Dear Clara,

When Li ions hop independently among inequivalent oxide sites, detailed balance makes every relaxation rate real, limits how often a site population can turn, and makes the population of a site kind that starts with all the Li fall monotonically. I derive these three statements for a crystalline oxide film in an ion-gated memory cell, and then work through a model with three sites.

1. PREMISES AND CONVENTIONS

The crystal is treated as periodic, with n ≥ 2 kinds of Li site and one site of each kind per unit cell. Let c_i(t) be the mean number of Li ions on sites of kind i, summed over all cells. I use five premises.

(a) Occupancy is dilute, in the sense that each ion hops as if the others were absent.
(b) No Li enters or leaves the film, so the sum of the c_i is a constant N > 0.
(c) The temperature T is uniform and constant, and no field is applied.
(d) An ion on a site of kind i has energy E_i. A hop between kinds i and j crosses a saddle of energy U_ij, which is the same in both directions: U_ij = U_ji. There is at most one such path per site and pair of kinds, within the cell or into a neighbouring one. All hops share one attempt frequency ν.
(e) Every kind of site can be reached from every other by some sequence of hops.

The first index of a rate constant is the destination and the second is the origin. For i ≠ j, premise (d) gives

K_ij = ν exp[−(U_ij − E_j)/(k_B T)],    (1)

with K_ij = 0 where there is no path. Hops between sites of the same kind leave the c_i unchanged and drop out. By premise (a) the flow from j to i is K_ij c_j, so

dc_i/dt = Σ_j K_ij c_j,  with K_jj = −Σ_(i≠j) K_ij.    (2)

The diagonal element is minus the total rate of leaving kind j. Each column of K therefore sums to zero, which is premise (b) in matrix form.

2. DETAILED BALANCE

Define the Boltzmann fractions

p_i = exp[−E_i/(k_B T)]/Z,  Z = Σ_j exp[−E_j/(k_B T)].

They are positive and sum to 1. Multiply (1) by p_j. The site energy E_j cancels, leaving

K_ij p_j = (ν/Z) exp[−U_ij/(k_B T)].

The right side does not change when i and j are exchanged, hence

K_ij p_j = K_ji p_i.    (3)

Where there is no path, both sides are zero. Equation (3) says that at the populations N p_i each path carries equal flows in its two directions. These populations are therefore stationary:

Σ_j K_ij p_j = Σ_(j≠i) (K_ij p_j − K_ji p_i) = 0.

3. THE SYMMETRIC MATRIX

Let D be the diagonal matrix with entries p_1, …, p_n, and define

S = D^(−1/2) K D^(1/2),  that is,  S_ij = K_ij √(p_j/p_i).    (4)

For i ≠ j, equation (3) gives p_j/p_i = K_ji/K_ij wherever a path exists. Inserting this in (4) yields

S_ij = √(K_ij K_ji) = S_ji.    (5)

Without a path both off-diagonal elements vanish, and the diagonal is unchanged: S_ii = K_ii. So S is a real symmetric matrix.

By the spectral theorem S has real eigenvalues and a complete set of real orthonormal eigenvectors. K is related to S by a similarity transformation and has the same eigenvalues. I write them as −λ_k, with k = 0, …, n−1, and call the eigenvectors u_k, with components u_ki.

Next comes the sign of the λ_k. Take any real vector x and set y_i = x_i/√p_i. Write F_ij = K_ij p_j for i ≠ j, which is symmetric by (3). Since x_i S_ij x_j = y_i K_ij p_j y_j,

Σ_ij x_i S_ij x_j = Σ_(i≠j) F_ij y_i y_j − Σ_j y_j² Σ_(i≠j) F_ij.

The symmetry of F lets me replace y_j² in the last sum by (y_i² + y_j²)/2. The terms then combine into squares, and each pair may be counted once:

Σ_ij x_i S_ij x_j = −Σ_(i<j) F_ij (y_i − y_j)² ≤ 0.    (6)

Putting x = u_k makes the left side −λ_k, so λ_k ≥ 0. The value zero requires y_i = y_j across every existing path. By premise (e) all y_i are then equal, which means x_i is proportional to √p_i. Zero is thus a simple eigenvalue, with normalised eigenvector u_0i = √p_i. I order the rates as

0 = λ_0 < λ_1 ≤ λ_2 ≤ … ≤ λ_(n−1).

4. MODES AND THE FULL SOLUTION

The vectors φ_k = D^(1/2) u_k are eigenvectors of K, because K D^(1/2) u_k = D^(1/2) S u_k = −λ_k φ_k. Their components are φ_ki = √p_i u_ki. Orthonormality of the u_k becomes

Σ_i φ_ki φ_li / p_i = δ_kl.    (7)

The population modes are thus orthogonal with weight 1/p_i.

To solve (2), set z = D^(−1/2) c. Then dz/dt = S z, and each component of z along u_k is multiplied by exp(−λ_k t). Returning to c,

c_i(t) = Σ_k a_k φ_ki exp(−λ_k t),  a_k = Σ_j φ_kj c_j(0)/p_j.    (8)

For k = 0 we have φ_0j = p_j, so a_0 = Σ_j c_j(0) = N. This term is the equilibrium population N p_i. The other n−1 terms decay, and every population tends to its equilibrium value.

5. HOW OFTEN A POPULATION CAN TURN

I need a lemma on sums of exponentials. Let

f(t) = Σ_(k=1..m) b_k exp(−μ_k t),

with m ≥ 1, distinct real μ_k and nonzero real b_k. Then f has at most m−1 distinct real zeros.

The proof is by induction on m. For m = 1 there is a single exponential, which has no zero. For m > 1, suppose the lemma holds for m−1 terms. The function g(t) = exp(μ_m t) f(t) has the same zeros as f. In g the last term is the constant b_m, so differentiation removes it:

dg/dt = Σ_(k=1..m−1) b_k (μ_m − μ_k) exp[(μ_m − μ_k) t].

This sum has m−1 terms with distinct exponents and nonzero coefficients, hence at most m−2 zeros. By Rolle's theorem a zero of dg/dt lies between any two neighbouring zeros of g. So g, and with it f, has at most m−1 zeros, which proves the lemma.

Now differentiate (8). The equilibrium term disappears:

dc_i/dt = −Σ_(k=1..n−1) λ_k a_k φ_ki exp(−λ_k t).

Merge terms with equal rates and discard those with zero coefficient. If nothing remains, c_i is constant. Otherwise at most n−1 terms remain, and by the lemma the derivative has at most n−2 zeros. An extremum at t > 0 requires a zero derivative. Therefore:

Each non-constant population has at most n−2 extrema at t > 0, whatever the starting distribution.

Real rates are essential to this argument, since the lemma is stated for real exponents.

6. STARTING FROM ONE KIND OF SITE

Suppose all N ions start on sites of kind s, so that c_s(0) = N and the other populations are zero. Then a_k = N φ_ks/p_s, and (8) becomes

c_i(t) = N √(p_i/p_s) Σ_k u_ki u_ks exp(−λ_k t).    (9)

For i = s the prefactor is N and the coefficients are squares:

c_s(t) = N [p_s + Σ_(k≥1) u_ks² exp(−λ_k t)].    (10)

Each derivative with respect to t brings down a factor −λ_k. For m = 1, 2, 3, …

(−1)^m d^m c_s/dt^m = N Σ_(k≥1) λ_k^m u_ks² exp(−λ_k t) > 0.    (11)

The inequality is strict because the eigenvectors form an orthogonal matrix. Column s of that matrix has unit length, which gives Σ_(k≥1) u_ks² = 1 − p_s > 0. The function c_s itself is also positive. A function whose successive derivatives alternate in sign in this way is called completely monotonic.

In terms of a measured curve, the starting population falls at all times, its slope flattens steadily, and it stays above N p_s. If your data for this population show a minimum, an inflection or a dip below the final value that exceeds the experimental error, at least one of premises (a) to (e) fails, or the start was not pure.

Equation (9) also links two different experiments. Let P_is(t) be the fraction found on kind i after a start on kind s. The sum in (9) is symmetric in i and s, so

p_s P_is(t) = p_i P_si(t).    (12)

Detailed balance thus relates the forward and reverse transfer curves at every time, including times far from equilibrium.

7. A MODEL OXIDE WITH THREE SITES

Take a model memory oxide with Li sites A, B and C at T = 300 K. All energies and the attempt frequency are assumed parameters, so the results belong to this model. Energies are measured from site A, which sets E_A = 0.

Assumed site energies: E_B = 0.04 eV, E_C = 0.10 eV.
Assumed saddle energies: U_AB = 0.42 eV, U_BC = 0.38 eV, U_AC = 0.46 eV.
Assumed attempt frequency: ν = 10¹³ s⁻¹.

The Boltzmann fractions are p_A = 0.811, p_B = 0.173 and p_C = 0.0169. Equation (1) gives these rate constants in s⁻¹:

B to A: K_AB = 4.13 × 10⁶;  A to B: K_BA = 8.80 × 10⁵
C to B: K_BC = 1.98 × 10⁸;  B to C: K_CB = 1.94 × 10⁷
C to A: K_AC = 8.96 × 10⁶;  A to C: K_CA = 1.87 × 10⁵

Let κ_A = K_BA + K_CA, κ_B = K_AB + K_CB and κ_C = K_AC + K_BC be the total leaving rates. One eigenvalue of K is zero. Expanding the determinant shows that the other two rates solve λ² − σλ + q = 0, where

σ = κ_A + κ_B + κ_C,
q = κ_A κ_B − K_AB K_BA + κ_A κ_C − K_AC K_CA + κ_B κ_C − K_BC K_CB.

Hence λ_1 = [σ − √(σ² − 4q)]/2 and λ_2 = [σ + √(σ² − 4q)]/2. The numbers are λ_1 = 5.62 × 10⁶ s⁻¹ and λ_2 = 2.26 × 10⁸ s⁻¹, with decay times 1/λ_1 = 178 ns and 1/λ_2 = 4.43 ns.

Now start with all Li on C, and let x_i = c_i/N. By (8),

x_i(t) = p_i + α_i exp(−λ_1 t) + β_i exp(−λ_2 t).

For i = A or B, the initial value is zero and the initial slope is K_iC. This means α_i + β_i = −p_i and λ_1 α_i + λ_2 β_i = −K_iC, so

α_i = (K_iC − λ_2 p_i)/(λ_2 − λ_1),  β_i = (λ_1 p_i − K_iC)/(λ_2 − λ_1).

For C, the initial value is 1 and the initial slope is −κ_C, so

α_C = [λ_2 (1 − p_C) − κ_C]/(λ_2 − λ_1),  β_C = [κ_C − λ_1 (1 − p_C)]/(λ_2 − λ_1).

The amplitudes are

A: α_A = −0.791, β_A = −0.0200
B: α_B = 0.722, β_B = −0.894
C: α_C = 0.0689, β_C = 0.914

Both amplitudes of C are positive, as (10) requires, and x_C decays completely monotonically. Both amplitudes of A are negative, so x_A rises monotonically. The two columns of amplitudes also satisfy (7): the sum of α_i β_i/p_i over the three sites is zero.

Site B has amplitudes of opposite sign. Setting dx_B/dt = 0 gives λ_1 α_B exp(−λ_1 t) = −λ_2 β_B exp(−λ_2 t), whose single solution is

t_max = ln[−λ_2 β_B/(λ_1 α_B)]/(λ_2 − λ_1) = 17.8 ns.

The slope of x_B starts at K_BC > 0 and changes sign there, so this is a maximum. Its height is x_B(t_max) = 0.809, which is 4.69 times the equilibrium fraction p_B. With n = 3 the general bound allows n − 2 = 1 extremum, and site B attains it.

The fraction x_B rises to a single maximum and then falls towards equilibrium, while x_C falls and x_A rises throughout. The three fractions are plotted against time for the start with all Li on C, at T = 300 K and with the assumed energies and attempt frequency given above. The time axis is logarithmic, which gives the curve of x_C an inflection that is absent in linear time.

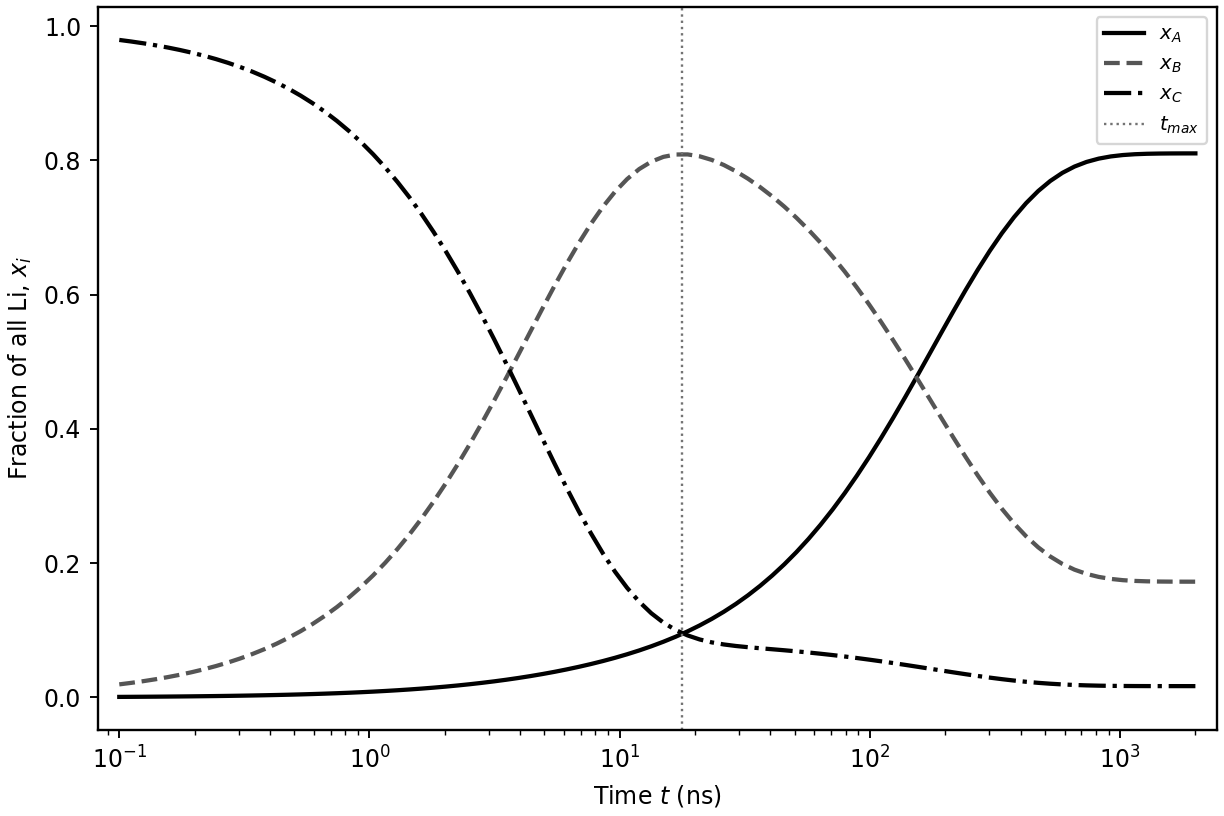

With best wishes,
Martin